## Barrier for a disc one step high on a facet

Consider a (111) edge facet on a (100) Czochralski silicon crystal, at an undercooling $\Delta T=T_m-T$ of 2 K. A nucleus on it is a circular disc of solid, one step height $h$ tall, lying wholly on the flat facet. Its edge costs a free energy $b$ per length, the same in all directions. Freezing releases the heat $L>0$ per volume of solid. With $L$ and the entropy of fusion taken as independent of temperature, freezing lowers the free energy per volume by

$$g=\frac{L\,\Delta T}{T_m}.$$

The model uses assumed values: $T_m$ = 1700 K, $L$ = 4 × 10⁹ J/m³, $h$ = 0.3 nm and $b$ = 10⁻¹¹ J/m. The numbers below are therefore the model's.

### Wrong attempt: a sphere in place of the disc

**This attempt is wrong.** It turns the step energy into a surface energy $\gamma=b/h$ and writes

$$G_{\text{wrong}}(R)=4\pi R^2\gamma-\tfrac43\pi R^3 g. \qquad\text{(A)}$$

Setting the derivative to zero gives $R=2\gamma/g$, and hence

$$W_{\text{wrong}}=\frac{16\pi\gamma^3}{3g^2}=\frac{16\pi b^3T_m^2}{3h^3L^2\,\Delta T^2}.$$

The wrong answer is 175 eV.

**Pause and predict:** how tall is the nucleus behind this answer, counted in step heights?

### The symptom

Its height is the diameter $2R=4bT_m/(hL\,\Delta T)$, which is 94.4 step heights. The premise was a height of one step, so the answer belongs to a different object.

### The faulty line

Line (A) is at fault. It lets the nucleus grow in three directions, whereas the disc grows in two, at fixed height.

**Pause and predict:** which powers of $r$ should the edge cost and the volume gain carry?

### The mended derivation

The disc covers a facet area $\pi r^2$ and exposes an equal area of the same facet on top, so the face energies cancel. What remains is the edge, of length $2\pi r$, and the volume, $\pi r^2h$:

$$G(r)=2\pi r b-\pi r^2 h\,g.$$

The powers are one and two. The derivative is

$$G'(r)=2\pi b-2\pi r h\,g,$$

which vanishes at

$$r^*=\frac{b}{hg}=\frac{bT_m}{hL\,\Delta T}.$$

Since $G''=-2\pi hg<0$, this is a maximum.

**Pause and predict:** at $r^*$, what fraction of the edge cost does the volume gain repay?

Half: the edge costs $2\pi b^2/(hg)$ and the volume repays $\pi b^2/(hg)$. The barrier is the other half,

$$\boxed{W^*=\frac{\pi b^2T_m}{hL\,\Delta T}}$$

### The size of the error

| Quantity at 2 K undercooling | Value |
|---|---|
| Critical radius $r^*$ | 7.08 nm |
| Correct barrier $W^*$ | 1.39 eV |
| $W^*/(k_BT)$, with $T=T_m-\Delta T$ | 9.49 |
| Wrong barrier | 175 eV |

Dividing the two barriers gives

$$\frac{W_{\text{wrong}}}{W^*}=\frac{16\,r^*}{3h},$$

so the slip makes the barrier too large by a factor of 126.

**Pause and predict:** what happens to each barrier if the undercooling is halved?

The correct barrier doubles, because it varies as $1/\Delta T$. The wrong one quadruples, because it varies as $1/\Delta T^2$. The error factor itself therefore doubles.

The plot below shows both barriers against the undercooling on logarithmic axes, with $T_m$, $L$, $h$ and $b$ held at their assumed values. Both are straight lines, but the wrong one falls twice as steeply, so the gap between them widens towards small undercooling.

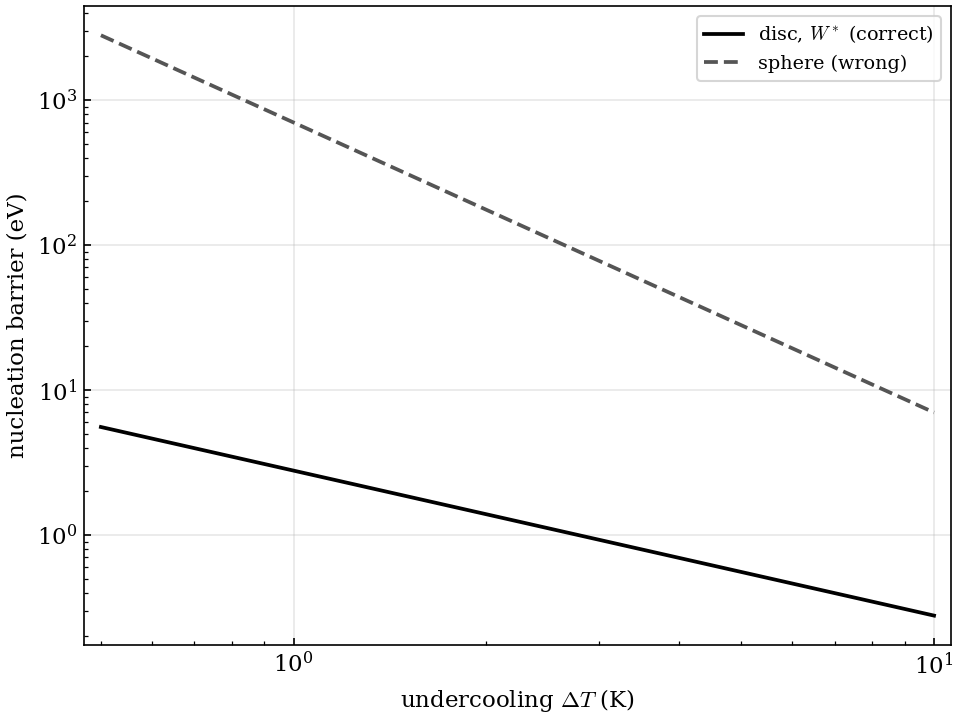

